The Esin–Markov coefficient, built in six steps

Conventions. Temperature T and pressure p are constant. A liquid metal electrode touches a solution of one 1:1 salt C⁺A⁻, and no charge crosses the interface. The charge on the metal per area is σ, and the interfacial tension is γ. Γ₊ and Γ₋ are the surface excesses of the ions relative to the solvent, in moles per area. The electrochemical potentials μ̃ are molar, and μ = μ̃₊ + μ̃₋ is the chemical potential of the salt. F is the Faraday constant and R the gas constant. The point of zero charge (pzc) is the electrode potential at σ = 0.

E₋ is the potential of the metal measured against a reference electrode that dips into the same solution and is reversible to the anion. The Esin–Markov coefficient is defined here as (∂E₋/∂μ)_σ, in volts per (J/mol).

Cover each solution until you have answered the question marked "Predict".

PROBLEM 1. Which excess goes with E₋?

The Gibbs adsorption equation for this interface is

−dγ = Γₑ dμ̃ₑ + Γ₊ dμ̃₊ + Γ₋ dμ̃₋,

where Γₑ is the excess of electrons on the metal, so that σ = −FΓₑ. Rewrite it with the variables E₋ and μ.

Predict: the reference electrode responds to the anion. Will the coefficient of dμ be Γ₋ or Γ₊?

Solution. Let the reference electrode hold the equilibrium MA + e⁻ ⇌ M + A⁻, with pure solids M and MA that leave the composition of the solution unchanged. The chemical potentials of M and MA are then constant, so the electrons in the reference electrode obey dμ̃ₑ(ref) = dμ̃₋.

The measured potential is the difference of the electron levels divided by −F:

dE₋ = −[dμ̃ₑ − dμ̃ₑ(ref)]/F, hence dμ̃ₑ = dμ̃₋ − F dE₋.

Insert this into the Gibbs equation:

−dγ = −FΓₑ dE₋ + Γ₊ dμ̃₊ + (Γ₋ + Γₑ) dμ̃₋.

The interface as a whole is neutral, so Γₑ = Γ₊ − Γ₋, and the last bracket equals Γ₊. The two ionic terms combine into one:

−dγ = σ dE₋ + Γ₊ dμ.   (1)

The answer is Γ₊. The anion's own excess has been absorbed by the choice of reference electrode.

PROBLEM 2. Hold the charge instead of the potential

Equation (1) has E₋ and μ as its independent variables, but the coefficient we want is taken at constant σ. Find a function whose natural variables are σ and μ, and obtain the coefficient from it.

Predict: which product must be added to γ so that the term in dE₋ cancels?

Solution. Add σE₋. This defines the Parsons function ξ = γ + σE₋. Its differential is

dξ = dγ + σ dE₋ + E₋ dσ = E₋ dσ − Γ₊ dμ.

Therefore E₋ = (∂ξ/∂σ)_μ and −Γ₊ = (∂ξ/∂μ)_σ. For a twice continuously differentiable ξ the mixed second derivatives are equal:

(∂E₋/∂μ)_σ = −(∂Γ₊/∂σ)_μ.   (2)

No model of the double layer has entered so far. Equation (2) turns a question about potentials into a question about cations: how many moles of cation excess leave the interface when the metal gains one unit of positive charge?

Before reading on, predict two limits. Suppose the metal is so negative that each added negative charge is balanced by drawing in a cation. Then FΓ₊ changes by −dσ, and the coefficient is 1/F. Suppose instead that the metal is so positive that each added charge is balanced by drawing in an anion. Then Γ₊ does not change, and the coefficient is 0. A model must supply the curve between these limits.

PROBLEM 3. Charge and cation excess of the diffuse layer

Use the Gouy–Chapman model with these premises:
• The ions are point charges in the region x ≥ 0, where x = 0 is the outer Helmholtz plane.
• The solution there has the uniform permittivity ε = εᵣε₀.
• The ions follow Boltzmann statistics with bulk concentration c.
• The layer between metal and plane holds no ions, and its solvent content does not depend on σ.

Let φ be the potential relative to the bulk solution, φ₂ its value at x = 0, ψ = Fφ/(RT) and u = Fφ₂/(RT). Find σ and Γ₊ as functions of u.

Predict: does Γ₊ have the same magnitude at u and at −u?

Solution. The Poisson–Boltzmann equation is

ψ″ = κ² sinh ψ, with κ² = 2F²c/(εRT).

Multiply by 2ψ′ and integrate from the bulk, where ψ and ψ′ vanish:

(ψ′)² = 2κ²(cosh ψ − 1) = 4κ² sinh²(ψ/2).

The potential decays towards the bulk, which fixes the sign of the root:

ψ′ = −2κ sinh(ψ/2).   (3)

By Gauss's law, with no charge between metal and plane, σ = −ε dφ/dx at x = 0. With (3) this becomes

σ = A sinh(u/2), where A = √(8εRTc).   (4)

The diffuse layer contributes to the cation excess the integral of c(e^(−ψ) − 1) over x from 0 to ∞. Change the variable from x to ψ with (3), and use e^(−ψ) − 1 = −2e^(−ψ/2) sinh(ψ/2). The hyperbolic sine cancels:

Γ₊ = −(c/κ) ∫₀ᵘ e^(−ψ/2) dψ = (2c/κ)(e^(−u/2) − 1).

Since 2Fc/κ = A/2, this reads

FΓ₊ = (A/2)(e^(−u/2) − 1).   (5)

The ion-free layer adds to Γ₊ a term that does not depend on σ at fixed c, so it drops out of (2).

The answer to the prediction is no for u ≠ 0. As u → +∞, FΓ₊ tends to −A/2, while for u → −∞ it grows without bound. Cations can be attracted without limit in this model, but no more can be expelled than were there.

Check the sign yourself: exchanging u for −u in (5) gives FΓ₋, and F(Γ₊ − Γ₋) = −A sinh(u/2) = −σ, as neutrality demands.

PROBLEM 4. The Gouy–Chapman value

Combine (2), (4) and (5).

Predict: at the pzc, how do cations and anions share the work of balancing a small added charge? What coefficient follows?

Solution. At fixed μ the concentration c is fixed, and so is A. Differentiate both functions with respect to u:

F dΓ₊/du = −(A/4) e^(−u/2),  dσ/du = (A/2) cosh(u/2).

Their quotient is

F(∂Γ₊/∂σ)_μ = −e^(−u/2)/[2 cosh(u/2)] = −1/(1 + eᵘ).

Equation (2) changes the sign:

(∂E₋/∂μ)_σ = 1/[F(1 + eᵘ)], with u = Fφ₂/(RT).   (6)

Three values follow:
• σ → −∞, u → −∞: the coefficient tends to 1/F.
• σ = 0, u = 0: the coefficient is 1/(2F).
• σ → +∞, u → +∞: the coefficient tends to 0.

The middle value answers the prediction. At the pzc half of a small added charge is balanced by moving cations and half by moving anions. The outer values are the limits found in Problem 2.

PROBLEM 5. What specific adsorption does to the coefficient

Now let anions also sit between the metal and the outer Helmholtz plane. Their charge per area is σ₁ ≤ 0. Cations stay in the diffuse layer, and the other premises of Problem 3 remain. Find the new coefficient.

Predict: does the coefficient depend on σ₁ alone, or also on how σ₁ changes with σ?

Solution. The diffuse layer now balances the sum σ + σ₁, so (4) becomes σ + σ₁ = A sinh(u/2). Equation (5) is unchanged. The chain rule adds one factor:

F(∂E₋/∂μ)_σ = (1 + s)/(1 + eᵘ), with s = (∂σ₁/∂σ)_μ.   (7)

Adsorption therefore acts in two ways. The amount σ₁ shifts u, and the slope s multiplies the result. If anions gather as the metal becomes more positive, s is negative and the factor falls below 1. For s < −1 the coefficient is negative, a value that (6) cannot give.

When σ + σ₁ is so negative that eᵘ tends to 0, the right side of (7) tends to 1 + s. In that limit the coefficient yields the slope s directly.

A departure from (6), with u calculated from σ alone, thus signals specific adsorption if the other premises hold. It measures the combination in (7), not the adsorbed amount by itself.

PROBLEM 6. Mercury in sodium fluoride

The electrode is liquid Hg, the salt is NaF, and E₋ refers to an electrode reversible to the fluoride ion. Take as a premise that the pzc, on a fixed reference scale, does not depend on the NaF concentration.

(a) Find the Esin–Markov coefficient at the pzc from this premise, and compare it with (6).
(b) For the Gouy–Chapman model of this interface, find the change of potential at constant σ when c rises from 10 to 100 mol/m³ at 298.15 K. Use σ = −0.05, 0 and +0.05 C/m², and an assumed relative permittivity εᵣ = 80 for the solution.

Treat the solution as ideal, so that dμ = 2RT d ln c, and set the activity of the fluoride ion equal to c/c°, with c° the standard concentration. Let E be the potential on the fixed scale, free of liquid-junction potentials.

Predict: if the pzc stands still on the fixed scale, does it also stand still on the E₋ scale?

Solution to (a). On the fixed scale the reference electrode itself has the potential E(ref) = constant − (RT/F) ln(c/c°), by the Nernst equation for the equilibrium in Problem 1. Subtract it from E:

E₋ = E + (RT/F) ln(c/c°) + constant.   (8)

Since d ln c = dμ/(2RT), differentiation at constant σ gives

(∂E₋/∂μ)_σ = (∂E/∂μ)_σ + 1/(2F).

At σ = 0 the premise sets the first term on the right to zero, so the coefficient is 1/(2F). This is the value of (6) at u = 0. The pzc does move on the E₋ scale, by (RT/F) ln 10 = 59.2 mV for each tenfold rise of c, because the reference electrode moves.

Does this agreement prove that fluoride is not specifically adsorbed? Predict the answer from (7) before reading on.

It does not. Equation (7) also gives one half whenever s = (eᵘ − 1)/2. An example is u = −1 together with s = −0.316. The stationary pzc is consistent with the absence of specific adsorption, but this one coefficient does not establish it.

Solution to (b). Now assume no specific adsorption and integrate (6) at constant σ. From dμ = 2RT d ln c and 2/(1 + eᵘ) = 1 − tanh(u/2),

dE₋ = (RT/F)[1 − tanh(u/2)] d ln c.

In (4) A is proportional to √c, so at constant σ

du/d ln c = −tanh(u/2).

The bracket is therefore d ln c + du, and the integral is elementary:

ΔE₋ = (RT/F)[ln(c₂/c₁) + u₂ − u₁].   (9)

Here u₁ and u₂ are the values of u at the lower concentration c₁ and the higher concentration c₂. By (8), the change on the fixed scale is ΔE = (RT/F)(u₂ − u₁).

Predict the sign of ΔE on the negative side. More salt screens the charge better, so φ₂ becomes less negative and ΔE is positive.

Equation (4) gives A = 0.0119 C/m² at c₁ and 0.0375 C/m² at c₂. The model results are:

σ = −0.05 C/m²
  u₁ = −4.29, u₂ = −2.20
  F(∂E₋/∂μ)_σ = 0.987 at c₁ and 0.900 at c₂
  ΔE₋ = 113 mV, ΔE = 53.8 mV

σ = 0
  u₁ = u₂ = 0
  F(∂E₋/∂μ)_σ = 1/2 at both concentrations
  ΔE₋ = 59.2 mV, ΔE = 0

σ = +0.05 C/m²
  u₁ = 4.29, u₂ = 2.20
  F(∂E₋/∂μ)_σ = 0.0135 at c₁ and 0.0999 at c₂
  ΔE₋ = 5.34 mV, ΔE = −53.8 mV

On the fixed scale the shifts at opposite charges are equal and opposite, and the pzc is the point that stays in place. On the E₋ scale the same behaviour appears as a coefficient that falls from 1/F through 1/(2F) at the pzc towards 0 as σ runs from large negative to large positive values.

σ runs along the horizontal axis, and the curves show F(∂E₋/∂μ)_σ from (6) at c₁ = 10 mol/m³ and c₂ = 100 mol/m³, with T = 298.15 K and εᵣ = 80 held fixed. Both curves pass through 1/2 at the pzc, where the fall is steeper at the lower concentration.

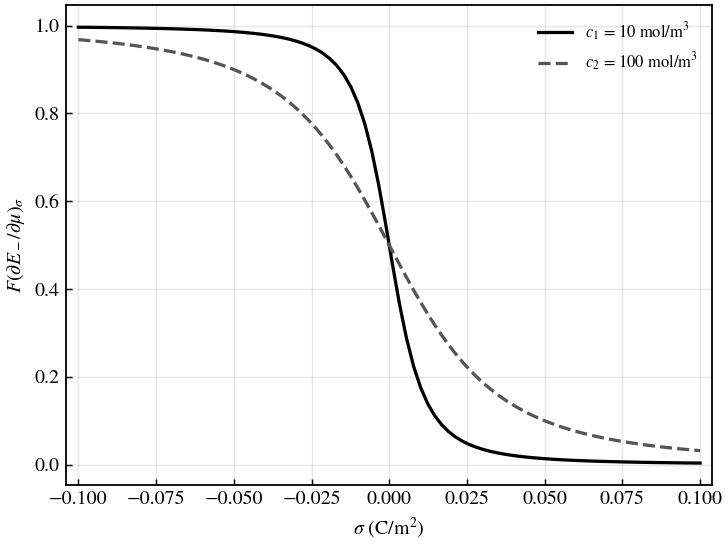

